# The square-root contribution of subsurface oxygen to growth per cycle

In a metal ALD cycle with O₂ as co-reactant, the O₂ pulse stores oxygen and the following precursor pulse spends it on the oxidation of ligands. Consider a model Ir film that stores oxygen in two places: on its surface, where the amount saturates, and in solution beneath the surface, where the amount grows with pulse time. We find the dissolved amount twice, first from the diffusion equation and then by counting the paths of hopping atoms.

## Model and oxygen balance

The depth $x$ is measured from the surface into the film. All amounts of oxygen count O atoms. The time $t$ runs from the start of the O₂ pulse, and in the expressions for growth it is the length of that pulse. The growth per cycle $G$ is the number of Ir atoms deposited per unit area; the thickness per cycle is $g=G/n_{\mathrm{Ir}}$, where $n_{\mathrm{Ir}}$ is the number density of the metal. The premises are these.

1. At $t=0$ the film contains no dissolved oxygen.
2. From the start of the pulse, the surface holds its saturated areal density $N_s$ and keeps the dissolved concentration just beneath it at a fixed value $c_s$. The surface does not move during the pulse.
3. Dissolved oxygen moves with a constant diffusion coefficient $D$ and is neither trapped nor bound as oxide.
4. The film thickness $L$ is much greater than $\sqrt{Dt}$, and the film is treated as the half-space $x>0$.
5. No oxygen is lost in the purge, and all stored oxygen returns to the surface and reacts during the precursor pulse.
6. Growth is oxygen-limited: each deposited Ir atom consumes $\nu$ stored O atoms, and deposition stops when the store is empty.

Let $M(t)$ be the dissolved oxygen per unit area at the end of the O₂ pulse. Premises 5 and 6 give the balance

$$\nu G=N_s+M(t). \tag{1}$$

Each derivation obtains $M(t)$ from premises 1 to 4.

## First derivation: similarity solution of the diffusion equation

Describe the dissolved oxygen by a continuous concentration $c(x,t)$ with flux $J=-D\,\partial c/\partial x$ (Fick's law). Conservation of atoms, $\partial c/\partial t=-\partial J/\partial x$, gives

$$\frac{\partial c}{\partial t}=D\frac{\partial^2c}{\partial x^2},\qquad c(x,0)=0,\quad c(0,t)=c_s,\quad c(\infty,t)=0. \tag{2}$$

The equation and its three conditions are unchanged by the scaling $x\to\lambda x$, $t\to\lambda^2t$ for any $\lambda>0$. The bounded solution of this problem is unique, so it too is unchanged by the scaling and is a function of $x/\sqrt t$. Write

$$c=c_s f(\eta),\qquad \eta=\frac{x}{2\sqrt{Dt}}.$$

Since $\partial\eta/\partial t=-\eta/2t$ and $\partial\eta/\partial x=1/(2\sqrt{Dt})$, the left side of the diffusion equation is $-c_s\eta f'/2t$ and the right side is $c_sf''/4t$. Hence

$$f''+2\eta f'=0,\qquad f(0)=1,\quad f(\infty)=0.$$

The initial condition and the condition at great depth have merged, because both correspond to $\eta\to\infty$. One integration gives $f'=Ae^{-\eta^2}$. A second, from zero to infinity, gives $f(\infty)-f(0)=A\sqrt\pi/2=-1$, which fixes $A=-2/\sqrt\pi$. The profile is therefore

$$c(x,t)=c_s\operatorname{erfc}\frac{x}{2\sqrt{Dt}},\qquad \operatorname{erfc}\eta=\frac{2}{\sqrt\pi}\int_\eta^\infty e^{-w^2}\,dw. \tag{3}$$

To add up the dissolved oxygen we need the integral of the complementary error function. Integration by parts gives

$$\operatorname{ierfc}\eta\equiv\int_\eta^\infty\operatorname{erfc}w\,dw=\frac{e^{-\eta^2}}{\sqrt\pi}-\eta\operatorname{erfc}\eta, \tag{4}$$

so that $\operatorname{ierfc}0=1/\sqrt\pi$. With $dx=2\sqrt{Dt}\,d\eta$,

$$M(t)=\int_0^\infty c\,dx=2c_s\sqrt{Dt}\,\operatorname{ierfc}0=2c_s\sqrt{\frac{Dt}{\pi}}. \tag{5}$$

The flux through the surface follows from Eq. (3):

$$J(0,t)=c_s\sqrt{\frac{D}{\pi t}}. \tag{6}$$

Its integral over the pulse reproduces Eq. (5), as conservation requires. Inserting Eq. (5) in the balance (1) gives the result

$$\boxed{G=\frac{1}{\nu}\left[N_s+2c_s\sqrt{\frac{Dt}{\pi}}\right]} \tag{7}$$

In this derivation the square root arises because the profile keeps its height and shape while its depth grows as $\sqrt{Dt}$.

## Second derivation: counting the paths of hopping atoms

Now let the oxygen occupy planes of interstitial sites at depths $x=ja$, with $j=0,1,2,\dots$ Each atom hops independently of the others and without memory, at a rate $\Gamma$ to each of the two neighbouring planes. Plane $j$ represents a slab of thickness $a$ centred on it. Premise 2 then means that exchange with the surface holds the mean areal population of plane 0 at $n_0=c_sa$. Half of the slab of plane 0 lies at $x>0$, so by convention we count $n_0/2$ in $M$ and the other half in $N_s$.

Plane 0 sends atoms into plane 1 at the constant rate $\Gamma n_0$ per unit area. An atom that comes back to plane 0 rejoins the fixed population there and leaves the count. Let $S(u)$ be the probability that an atom placed in plane 1 has not come back after a time $u$. The planes $j\ge1$ start empty, so their content at time $t$ consists of the survivors of all ages up to $t$:

$$M(t)=\frac{n_0}{2}+\Gamma n_0\int_0^tS(u)\,du. \tag{8}$$

**The unrestricted walk.** On a stack of planes unbounded in both directions, the numbers of inward and outward hops in a time $u$ are independent Poisson variables, each with mean $\Gamma u$. A net displacement of $k\ge0$ planes requires $m+k$ inward and $m$ outward hops for some $m$. Its probability is

$$p_k(u)=e^{-2\Gamma u}\sum_{m=0}^\infty\frac{(\Gamma u)^{2m+k}}{m!\,(m+k)!}=e^{-2\Gamma u}I_k(2\Gamma u), \tag{9}$$

where the sum is the power series of the modified Bessel function $I_k$. By symmetry $p_{-k}=p_k$. The variances of the two Poisson variables add, so the mean-square displacement is $2\Gamma a^2u$. Einstein's definition of the diffusion coefficient, $\langle\Delta x^2\rangle=2Du$, then gives

$$D=\Gamma a^2. \tag{10}$$

**Removing the paths that return.** Take an unrestricted path from plane 1 to a plane $j\ge1$ that touches plane 0 on the way. Reflect in plane 0 the part that precedes the first touch. The result is a path from plane $-1$ to plane $j$, and it has the same probability because inward and outward hops have equal rates. Every path from $-1$ to $j$ must pass through plane 0, so the correspondence is one to one. The paths that touch plane 0 therefore have total probability $p_{j+1}$, and those that avoid it have probability $p_{j-1}-p_{j+1}$. The sum over the final plane telescopes:

$$S(u)=\sum_{j=1}^\infty\left(p_{j-1}-p_{j+1}\right)=p_0(u)+p_1(u). \tag{11}$$

**Adding the survivors.** With $y=2\Gamma u$ and $z=2\Gamma t$, Eq. (8) becomes

$$M=\frac{n_0}{2}\left[1+\int_0^ze^{-y}\left(I_0+I_1\right)dy\right].$$

The Bessel identities $I_0'=I_1$ and $(yI_1)'=yI_0$ give

$$\frac{d}{dy}\left[ye^{-y}(I_0+I_1)\right]=e^{-y}I_0,\qquad \frac{d}{dy}\left[e^{-y}I_0\right]=e^{-y}(I_1-I_0).$$

The integrand is twice the first derivative plus the second. The lower limit contributes $-I_0(0)=-1$, which cancels the 1 in the bracket, and

$$M=n_0e^{-z}\left\{z\left[I_0(z)+I_1(z)\right]+\tfrac12I_0(z)\right\}. \tag{12}$$

**Many hops.** The variable $z$ is the mean number of hops made by a free atom during the pulse. For $z\gg1$ the asymptotic expansions of the Bessel functions are

$$e^{-z}I_0=\frac{1+1/(8z)+O(z^{-2})}{\sqrt{2\pi z}},\qquad e^{-z}I_1=\frac{1-3/(8z)+O(z^{-2})}{\sqrt{2\pi z}}.$$

They turn Eq. (12) into $M=n_0\left[2z+\tfrac14+O(z^{-1})\right]/\sqrt{2\pi z}$. Substituting $n_0=c_sa$ and $z=2Dt/a^2$ gives

$$M=2c_s\sqrt{\frac{Dt}{\pi}}\left[1+\frac{a^2}{16Dt}+O\!\left(\frac{a^4}{D^2t^2}\right)\right]. \tag{13}$$

For $\sqrt{Dt}\gg a$ the plane spacing drops out, and the balance (1) again gives $G=\left[N_s+2c_s\sqrt{Dt/\pi}\right]/\nu$.

In this derivation atoms enter at a constant rate, and the square root arises from their return. At large ages Eq. (11) gives $S\simeq(\pi\Gamma u)^{-1/2}$, whose integral grows as $\sqrt t$. The net uptake rate $\Gamma n_0S(t)$ then coincides with the flux (6).

## What each route assumes

**The diffusion route** assumes that the concentration is a continuous field and that the flux is proportional to its local gradient, with the same $D$ at every depth and concentration. It needs no mechanism for the motion of an atom. Its scaling step requires that the problem contain no fixed length or time, which is ensured by the empty half-space and the constant boundary value. As a consequence it gives the square root at every $t$, with a surface flux that diverges as $t\to0$.

**The hopping route** assumes neither Fick's law nor a scaling form. It assumes instead equally spaced planes and a single rate $\Gamma$ for hops in both directions, including those between planes 0 and 1. It also assumes a solution dilute enough for the atoms to move independently. The square root appears as the limit $\Gamma t\gg1$, with the leading correction given in Eq. (13). In the opposite limit $\Gamma t\ll1$, we have $S\simeq1$, and Eq. (8) gives $M-n_0/2\simeq\Gamma n_0t$: the uptake starts linearly, with a finite flux.

The plot below compares the two routes, with the dissolved oxygen in units of $n_0$ against $z=2\Gamma t$, so that no free parameter remains. The content of the planes $j\ge1$, $M-n_0/2$, first follows the line $\Gamma n_0t$ and then bends toward a square root as atoms return to plane 0. The full hopping result (12) starts from $n_0/2$, the share of plane 0, and approaches the diffusion result (5), $M/n_0=\sqrt{2z/\pi}$, from above within a few hops.

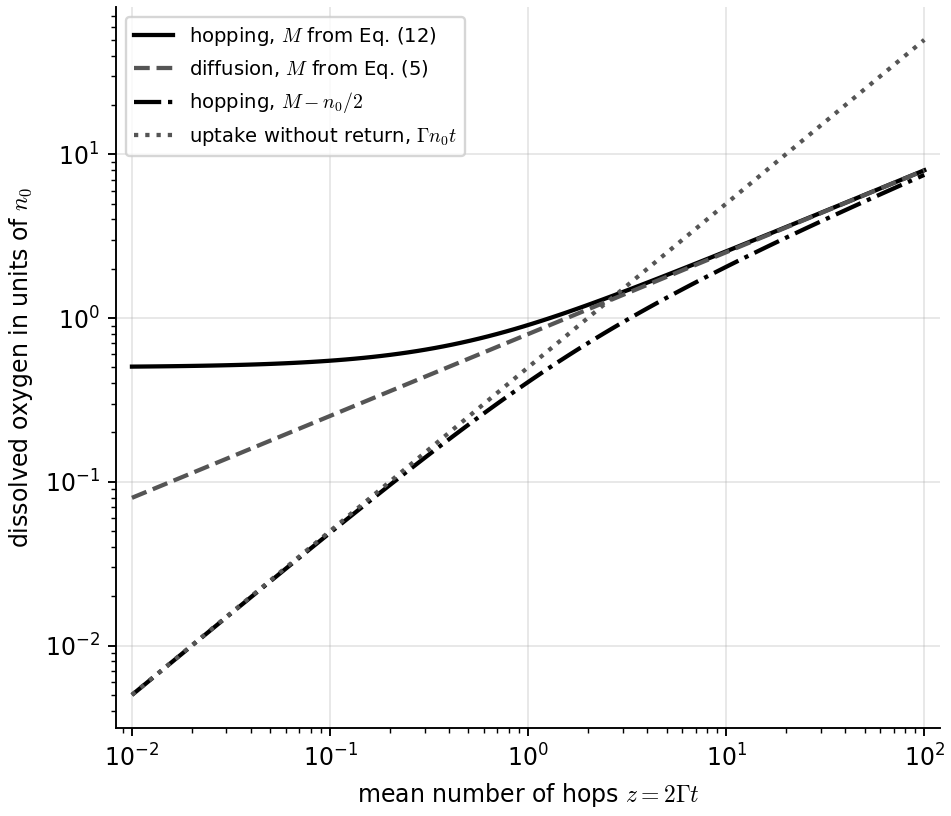

**Both routes** use premises 1 to 6, so their agreement does not test those premises. The conditions on thickness and on return can be made quantitative from Eq. (3).

### Film thickness

Let the film rest on a substrate impermeable to oxygen at $x=L$, and write $\ell=\sqrt{Dt}$. The sum of images

$$c=c_s\sum_{n=0}^\infty(-1)^n\left[\operatorname{erfc}\frac{2nL+x}{2\ell}+\operatorname{erfc}\frac{2(n+1)L-x}{2\ell}\right]$$

solves the diffusion equation and vanishes inside the film as $t\to0$. At $x=0$ it telescopes to $c_s$, and at $x=L$ the gradients of each pair cancel. Integration over the film with Eq. (4) gives

$$M_L=2c_s\ell\left[\frac{1}{\sqrt\pi}+2\sum_{n=1}^\infty(-1)^n\operatorname{ierfc}\frac{nL}{\ell}\right].$$

The terms of the series alternate and decrease, so the first bounds the sum. Equation (4) also gives $\operatorname{ierfc}\eta<e^{-\eta^2}/\sqrt\pi$ for $\eta>0$. With $M$ from Eq. (5),

$$0<1-\frac{M_L}{M}<2\exp\left(-\frac{L^2}{Dt}\right). \tag{14}$$

### Return of the oxygen

Suppose that the precursor pulse follows at once, lasts a time $t_p$ and holds the concentration at a stationary surface at zero. Take the same $D$ and $L\gg\sqrt{D(t+t_p)}$. The boundary value is then a step $+c_s$ at time zero followed by a step $-c_s$ at time $t$. The diffusion equation is linear, so the oxygen left in the film is $M(t+t_p)-M(t_p)$. As a fraction of $M(t)$, this is

$$\varepsilon=\sqrt{1+\frac{t_p}{t}}-\sqrt{\frac{t_p}{t}},\qquad\text{or}\qquad \frac{t_p}{t}=\frac{(1-\varepsilon^2)^2}{4\varepsilon^2}. \tag{15}$$

Under these conditions premise 5 is the limit $t_p\gg t$. At finite $t_p$, a cycle that starts from an oxygen-free film deposits $[N_s+(1-\varepsilon)M]/\nu$, and the next cycle starts with dissolved oxygen. Complete return is thus also what restores premise 1 and lets Eq. (7) hold cycle after cycle.

## A model Ir film with weak oxygen penetration

Equation (7) can be written

$$G=\frac{N_s}{\nu}\left(1+\sqrt{\frac{t}{t_\ast}}\right),\qquad t_\ast=\frac{\pi N_s^2}{4c_s^2D}. \tag{16}$$

We call the penetration weak when $t\ll t_\ast$, so that the surface holds the larger part of the store. A plot of $G$ against $\sqrt t$ is a straight line with intercept $N_s/\nu$ and slope $2c_s\sqrt{D/\pi}/\nu$. Because $c_s$ and $D$ enter through the product $c_s\sqrt D$, the slope does not determine them separately.

Take the following assumed parameters: $N_s$ = 10¹⁵ cm⁻², $c_s$ = 5 × 10²⁰ cm⁻³, $D$ = 10⁻¹⁴ cm²/s, $\nu$ = 3, $n_{\mathrm{Ir}}$ = 7 × 10²² cm⁻³, $a$ = 0.2 nm and $L$ = 20 nm. The results belong to this model and are not measured properties of iridium. The surface store alone gives a thickness per cycle of 0.0476 nm, and $t_\ast$ = 314 s.

| $t$ (s) | $\sqrt{Dt}$ (nm) | $M$ (cm⁻²) | $M/N_s$ (%) | $g$ (nm) |
|---|---|---|---|---|
| 1 | 1 | 5.64 × 10¹³ | 5.64 | 0.0503 |
| 4 | 2 | 1.13 × 10¹⁴ | 11.3 | 0.0530 |
| 16 | 4 | 2.26 × 10¹⁴ | 22.6 | 0.0584 |

Each fourfold increase of the pulse time doubles the subsurface contribution. The growth per cycle therefore has no plateau in this range, although the surface is saturated and the dissolved oxygen stays below a quarter of $N_s$.

For the shortest pulse, $z$ = 50 and the lattice correction in Eq. (13) is 0.25 %. For the longest pulse, Eq. (14) bounds the relative effect of finite thickness by 2.8 × 10⁻¹¹. To leave no more than 10 % of the dissolved oxygen behind after the shortest O₂ pulse, Eq. (15) requires a precursor pulse of at least 24.5 s. With a precursor pulse of that length, the growth in the first cycle falls short of Eq. (7) by 0.53 %.